# Runaway current of a metal line whose resistance rises linearly with temperature

## Statement

**Premises.** A metal line has the uniform temperature $T_0+u$, where $T_0$ is the temperature of a heat sink and $u\ge 0$ is the rise. Its electrical resistance is $R(u)=R_0(1+au)$, with constants $R_0>0$ and $a>0$ that are both referred to $T_0$. The line loses heat to the sink at the rate $u/R_t$, with a constant thermal resistance $R_t$, and stores heat in a constant lumped capacity $C$. With the Joule power $P$, the heat balance is

$$C\frac{du}{dt}=P-\frac{u}{R_t}. \tag{1}$$

These laws are taken to hold at every $u\ge0$. The results below, the divergence included, are statements about them.

**Constant current.** For a current $I>0$, define the runaway current $I_c$ and the feedback parameter $x$ by

$$I_c=\frac{1}{\sqrt{aR_0R_t}},\qquad x=\frac{I^2}{I_c^2}=aI^2R_0R_t. \tag{2}$$

For $I<I_c$ there is one steady state. It is stable, and its rise is

$$u=\frac{I^2R_0R_t}{1-aI^2R_0R_t}=\frac1a\,\frac{x}{1-x}. \tag{3}$$

The rise diverges as $I\to I_c$. For $I\ge I_c$ there is no steady state, and $u$ grows without bound.

**Constant voltage.** For every voltage $V$ across the line there is one steady state. It is stable, its current is below $I_c$, and its rise is finite:

$$u=\frac{\sqrt{1+4y}-1}{2a},\qquad y=\frac{aV^2R_t}{R_0}. \tag{4}$$

A source of voltage $E$ behind a finite series resistance $R_s$ likewise gives one stable steady state for every $E$.

**Response.** Define the gain $G=1/(1-x)$, and let $\delta$ denote a first-order change. Under current drive,

$$\begin{aligned}\delta\ln I_c&=-\tfrac12\left(\delta\ln a+\delta\ln R_0+\delta\ln R_t\right),\\ \delta\ln u&=G\left(2\,\delta\ln I+\delta\ln R_0+\delta\ln R_t\right)+(G-1)\,\delta\ln a.\end{aligned} \tag{5}$$

If the product $I^2R_0R_t$ is multiplied by a finite factor $s$ at fixed $a$, with $sx<1$, the new rise $u_1$ obeys

$$\frac{u_1}{u}-1=\frac{s-1}{1-sx}. \tag{6}$$

For the source with series resistance, at fixed $E$, $R_s$, $R_0$ and $a$,

$$\delta\ln u=\frac{\delta\ln R_t}{1-\gamma x},\qquad \gamma=\frac{R_s-R}{R_s+R}, \tag{7}$$

where $R$ and $x$ belong to the operating point. Constant voltage is the case $\gamma=-1$, and constant current is the limit $\gamma\to1$.

**Line on oxide.** Let the line have length $L$, width $w$, thickness $b$ and resistivity $\rho_0$ at $T_0$, so that $R_0=\rho_0L/(wb)$. It lies in perfect thermal contact on a laterally unbounded oxide layer of thickness $d$ and constant conductivity $\kappa$. The substrate under the oxide is the sink. The free oxide surface and the other faces of the line, its ends included, are insulated, and heat flows in the planes normal to the line. Then

$$R_t=\frac{K(k')}{2\kappa L\,K(k)},\qquad k=\tanh\frac{\pi w}{4d},\qquad k'=\sqrt{1-k^2}, \tag{8}$$

where $K(k)$ is the complete elliptic integral of the first kind with modulus $k$. For thick oxide, $d\gg w$,

$$R_t\simeq\frac{\Lambda}{\pi\kappa L},\qquad I_c\simeq\sqrt{\frac{\pi\kappa wb}{a\rho_0\Lambda}},\qquad \Lambda=\ln\frac{16d}{\pi w}. \tag{9}$$

The product $R_0R_t$ is independent of $L$, and so are $I_c$ and the rise at a given current.

## The question and its answer

The reference line is a model of an aluminium line on thick oxide. Its material parameters are assumed round values, so all numerical results are the model's: $\rho_0$ = 3 × 10⁻⁸ Ω m, $a$ = 0.004 K⁻¹ and $\kappa$ = 1.4 W/(m K). The dimensions are $w$ = 1 µm, $b$ = 0.5 µm, $d$ = 5 µm and $L$ = 1000 µm. The substrate is at $T_0$ = 300 K, and the line carries a constant current of 40 mA.

These inputs give $R_0$ = 60 Ω. Equation (8) gives $R_t$ = 736.5 K/W, and its thick-oxide form (9), with $\Lambda$ = 3.24, gives 736.0 K/W. From the first value, $I_c$ = 75.2 mA, $x$ = 0.283 and $G$ = 1.39. The rise is $u$ = 98.6 K, of which 70.7 K would be present at the fixed resistance $R_0$.

Each curve of steady current against rise levels off at its runaway current, as follows from (3) in the form $I=I_c\sqrt{au/(1+au)}$, drawn with the model's laws continued far beyond the melting point of a real line. With the other parameters at their reference values, doubling the oxide thickness lowers this plateau from 75.2 mA to 68.3 mA, and doubling the width raises it to 120 mA. Adding a constant resistivity of 25 % of $\rho_0$ leaves the plateau unchanged and only shifts the curve to larger rises.

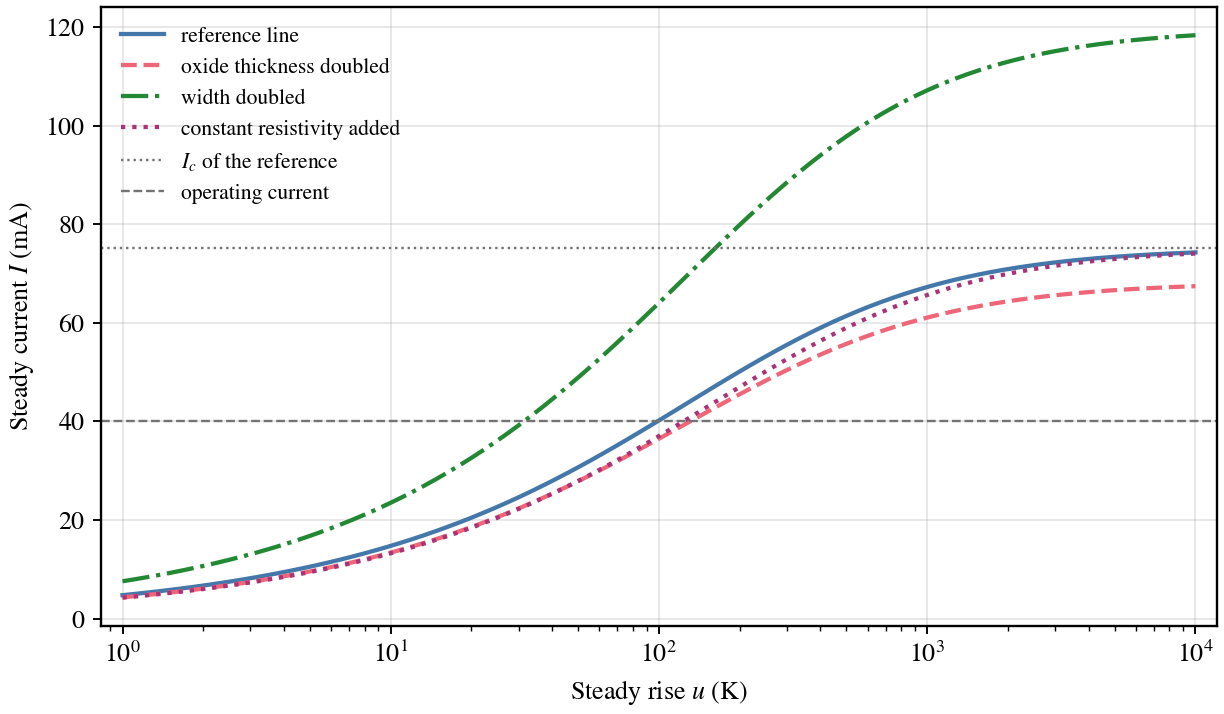

*In which direction, and by how much, do the runaway current and the steady rise move when one parameter or condition is changed?*

| Change from the reference | Change of $I_c$ | Change of $u$ |
|---|---|---|
| 1. Current raised by 10 % | none | +31.9 % |
| 2. Oxide thickness doubled | −9.2 % | +32.5 % |
| 3a. Width doubled at the same current | +59.3 % | −68.2 % |
| 3b. Width doubled at the same current density | +59.3 % | +103.9 % |
| 4. Substrate warmer by 50 K | none | +20.0 % |
| 5. Constant resistivity added, 25 % of $\rho_0$ | none | +25.0 % |
| 6a. Change 2 at constant voltage | no runaway | +16.1 % |
| 6b. Change 5 at constant voltage | no runaway | −12.6 % |
| 7. Ends held at $T_0$, 50 µm apart | +13.6 % | −16.8 % at the midpoint |

## Proof of the statement

### Constant current

With $P=I^2R_0(1+au)$ and $\tau_0=CR_t$, equation (1) becomes

$$\tau_0\frac{du}{dt}=\frac{x}{a}-(1-x)\,u.$$

For $x<1$ the right side vanishes at the value (3). Any departure from that value decays as $\exp[-(1-x)t/\tau_0]$, so the state is stable and its relaxation time is $G\tau_0$. For $x\ge1$ the right side is at least $1/a$ at every $u\ge0$, so no steady state exists. The rise then grows linearly in time at $x=1$, and exponentially with the time constant $\tau_0/(x-1)$ for $x>1$.

The parameter $x$ is the gain of one pass round the feedback loop. An extra rise $\Delta u$ adds the power $I^2R_0a\,\Delta u$, which sustains a further rise $x\,\Delta u$. Starting from the rise $x/a$ at fixed resistance, the passes sum to $(x/a)(1+x+x^2+\dots)$. This series converges to (3) for $x<1$ and diverges otherwise.

The first line of (5) is the logarithmic differential of (2). For the second, write $\ln u=\ln(I^2R_0R_t)-\ln(1-x)$ and use $-\delta\ln(1-x)=(G-1)\,\delta\ln x$. Replacing $x$ by $sx$ in (3) gives $u_1/u=s(1-x)/(1-sx)$, which is (6).

Two bounds follow from (6). For $s>1$ the fractional increase of $u$ exceeds the linear estimate $G(s-1)$. For $s<1$ the fractional decrease lies between $1-s$ and $G(1-s)$.

### Voltage source

In any steady state $u=I^2R_0(1+au)R_t$, whatever the source. Multiplication by $a$ gives

$$x=\frac{au}{1+au}=\frac{d\ln R}{d\ln u}<1, \tag{10}$$

so every steady current is below $I_c$.

A source $E$ behind $R_s\ge0$ delivers $P=E^2R/(R+R_s)^2$. Equation (1) then reads

$$\tau_0\frac{du}{dt}=u\left[\frac{E^2R_t}{F(u)}-1\right],\qquad F(u)=\frac{u\,(R+R_s)^2}{R},$$

and differentiation gives

$$\frac{d\ln F}{d\ln u}=1-\gamma\,\frac{au}{1+au}.$$

This derivative is positive because $|\gamma|\le1$. Since $F(0)=0$ and $F\ge uR_0$, the function $F$ increases from zero to infinity, and $F(u)=E^2R_t$ has one root for every $E$. The rate $du/dt$ is positive below the root and negative above it, so the root is stable. The logarithmic differential of $F(u)=E^2R_t$, together with (10), is (7).

For $R_s=0$ and $E=V$ the steady condition is $au(1+au)=y$, whose non-negative root is (4). As $V\to\infty$ the rise tends to infinity, and by (10) the current tends to $I_c$ from below.

### Thermal resistance of the oxide

Measure $X$ across the line from its centre and $Y$ downward from the oxide surface. The function

$$\zeta=\tanh\frac{\pi(X+iY)}{2d}$$

maps the layer $0<Y<d$ onto the upper half-plane. On the real axis the line occupies $|\zeta|<k$, the insulated surface $k<|\zeta|<1$ and the substrate $|\zeta|>1$. The Schwarz–Christoffel integral

$$W=\int_0^{\zeta/k}\frac{d\sigma}{\sqrt{(1-\sigma^2)(1-k^2\sigma^2)}}$$

maps this half-plane onto a rectangle. The line and the substrate become opposite sides, a distance $K(k')$ apart, each extending from $\operatorname{Re}W=-K(k)$ to $\operatorname{Re}W=K(k)$. The other two sides are insulated. A conformal map preserves Laplace's equation, these boundary conditions and the total heat flow. The conductance is therefore that of the rectangle, $2\kappa LK(k)/K(k')$, which proves (8).

For $d\gg w$ the modulus is $k\simeq\pi w/(4d)$. The limits $K(k)\to\pi/2$ and $K(k')\simeq\ln(4/k)$ then give (9).

## The changes, by reasoning and by calculation

Each prediction below uses the response formulas and the thick-oxide form (9). Each calculation uses the full expression (8) for $R_t$.

### 1. More current

*Reasoning.* The current does not appear in $I_c$, which stays fixed. At fixed resistance the rise would go as $I^2$, and the feedback multiplies this response by $G$. A current higher by 10 % should therefore raise $u$ by 27.9 % to first order, and the finite change should exceed this.

*Calculation.* Here $s$ = 1.21, the feedback parameter becomes 0.342, and the rise is 130 K. This is an increase of 31.9 %. The relaxation time grows by the factor $(1-x)/(1-sx)$ = 1.09. Doubling the reference current instead makes the feedback parameter 1.13, which exceeds one, and the line runs away.

### 2. Thicker oxide

*Reasoning.* A thicker oxide raises $R_t$ and leaves $R_0$ and $a$ alone, so $I_c$ falls and $u$ grows. By (9), doubling $d$ adds $\ln2$ to $\Lambda$ and raises $R_t$ by the fraction $(\ln2)/\Lambda$, or 21.4 %. To first order $I_c$ falls by half of this, 10.7 %, and $u$ grows by $G$ times it, 29.9 %.

*Calculation.* Equation (8) gives $R_t$ = 894 K/W, so $s$ = 1.214. The runaway current falls to 68.3 mA and the rise grows to 131 K. The increase, 32.5 %, exceeds the linear estimate, as (6) requires.

### 3. Wider line

*Reasoning.* Doubling $w$ halves $R_0$ and subtracts $\ln2$ from $\Lambda$. Both changes lower $R_0R_t$, which is multiplied by $s\simeq\tfrac12[1-(\ln2)/\Lambda]$ = 0.393. The runaway current should grow by the factor $s^{-1/2}$ = 1.60. At the same current the rise should fall by between 60.7 % and 84.6 %.

The cross-section has doubled while $I_c$ has less than doubled, so the runaway current density $I_c/(wb)$ falls. At the same current density the current is doubled and the factor in (6) becomes $4s$, which exceeds one. The response of $u$ then changes sign, with a predicted increase of more than 79.7 %.

*Calculation.* The wider line has $R_t$ = 580 K/W, $s$ = 0.394 and $I_c$ = 120 mA. Its runaway current density is 1.20 × 10⁷ A/cm², against 1.50 × 10⁷ A/cm² for the reference. The rise is 31.3 K at the same current and 201 K at the same current density.

### 4. Warmer substrate

*Reasoning.* Raise the sink temperature by $\Delta T$, keeping $\kappa$ and the straight line of resistance against temperature unchanged. The product $aR_0$ is the slope of that line, so $I_c$ does not move. Referred to the new sink temperature, the constants are

$$R_0'=R_0(1+a\,\Delta T),\qquad a'=\frac{a}{1+a\,\Delta T}.$$

Since $x$ is unchanged, (3) shows that the rise is multiplied by $a/a'=1+a\,\Delta T$. The temperature of the line therefore increases by $\Delta T+au\,\Delta T=G\,\Delta T$, which is more than the increase at the substrate.

*Calculation.* For $\Delta T$ = 50 K the constants are $R_0'$ = 72 Ω and $a'$ = 0.00333 K⁻¹, and the runaway current remains 75.2 mA. The rise above the new sink is 118 K. The line goes from 398.6 K to 468.3 K, an increase of 69.7 K.

### 5. Added resistivity that is independent of temperature

*Reasoning.* Add a constant $f\rho_0$ to the resistivity, leaving its temperature slope unchanged. Then $R_0$ is multiplied by $1+f$ and $a$ is divided by $1+f$. Their product, $I_c$ and $x$ are all unchanged, and $u$ grows by the factor $1+f$ with no further amplification. In (5), the terms $G\,\delta\ln R_0$ and $(G-1)\,\delta\ln a$ combine to $\delta\ln R_0$.

Dividing the metal thickness by $1+f$ gives the same $R_0$, but it leaves $a$ unchanged and so increases the slope $aR_0$. By (8) it does not affect $R_t$. The thinner line should therefore have a lower $I_c$ and a larger rise than the line with added resistivity.

*Calculation.* For $f$ = 25 % both lines have $R_0$ = 75 Ω. With the added resistivity, $I_c$ = 75.2 mA and $u$ = 123 K. With the thinner metal, $I_c$ = 67.3 mA and $u$ = 137 K.

### 6. Voltage drive in place of current drive

*Reasoning.* Replace the current source by the voltage $V=IR$ = 3.35 V, which reproduces the reference state. A hotter line now draws less power, so the feedback opposes a change. By (7) the response of $\ln u$ to $\ln R_t$ drops from $G$ = 1.39 to $1/(1+x)$ = 0.780. Doubling the oxide should now raise $u$ by about 16.7 %. A source with $R_s=R$ and $E=I(R_s+R)$ also reproduces the reference state. It has $\gamma=0$, so its response should lie between those of the other two drives.

The added resistivity of change 5 now lowers the power. In the steady condition $u\,[R_0(1+f)+aR_0u]=V^2R_t$, a small $f$ gives

$$\delta\ln u=-f\,\frac{1-x}{1+x}.$$

The sign is opposite to that under current drive, and the predicted decrease is 14.0 %.

*Calculation.* The reference state has $y$ = 0.550. With the doubled oxide, $y$ = 0.667, and (4) gives $u$ = 114 K. Solving $F(u)=E^2R_t$ for the source with $\gamma=0$ at the reference point gives 120 K, and the current source gave 131 K. With the added resistivity, $y$ is divided by $(1+f)^2$ and $a$ by $1+f$. Equation (4) then gives 86.2 K, a decrease of 12.6 %.

### 7. Cooled ends

Here the premise of uniform temperature is replaced. The line occupies $|z|\le L/2$, its ends are held at $T_0$, and the metal conducts heat along $z$ with an assumed constant conductivity $\kappa_m$ = 200 W/(m K). Each unit length loses the heat flow $u(z)/r$ to the substrate, where $r=R_tL$ is given by (8). The steady balance per unit length, multiplied by $r$, is

$$\lambda^2\frac{d^2u}{dz^2}-(1-x)\,u+\frac xa=0,\qquad \lambda^2=\kappa_m wb\,r, \tag{11}$$

with $x$ still defined by (2). For the reference cross-section $\lambda$ = 8.58 µm. Take $L$ = 50 µm; with insulated ends this length would leave $I_c$ and $u$ at their reference values.

*Reasoning.* The ends open a second path for heat, so the runaway current rises and the line is cooler. For a profile $\cos(\pi z/L)$, conduction along the metal removes $(\pi\lambda/L)^2$ times as much heat as the oxide does. The runaway current should rise by about half this fraction, 14.5 %. By (11) the cooling from each end decays as the exponential of $-q$ times the distance, with $q=\sqrt{1-x}/\lambda$. The midpoint rise should therefore fall by about $2e^{-qL/2}$, or 17.0 %.

*Calculation.* For $x<1$ the solution of (11) that vanishes at both ends is

$$u(z)=\frac{x}{a(1-x)}\left[1-\frac{\cosh qz}{\cosh(qL/2)}\right].$$

At $x=1$ it is $(L^2/4-z^2)/(2a\lambda^2)$. For $x>1$, with $p=\sqrt{x-1}/\lambda$, it is

$$u(z)=\frac{x}{a(x-1)}\left[\frac{\cos pz}{\cos(pL/2)}-1\right],$$

which is finite and non-negative for $pL<\pi$ and diverges as $pL\to\pi$. Multiplying (11) by $\cos(\pi z/L)$ and integrating twice by parts gives

$$\left(1+\frac{\pi^2\lambda^2}{L^2}-x\right)\int_{-L/2}^{L/2}u\cos\frac{\pi z}{L}\,dz=\frac{2xL}{\pi a}.$$

The right side is positive, so no solution with $u\ge0$ exists once the bracket is zero or negative. The runaway current with cooled ends is therefore

$$I_c^{\rm ends}=I_c\sqrt{1+\frac{\pi^2\lambda^2}{L^2}}.$$

For the chosen length it is 85.5 mA, an increase of 13.6 %. At the reference current the midpoint rise is 82.0 K, a decrease of 16.8 %.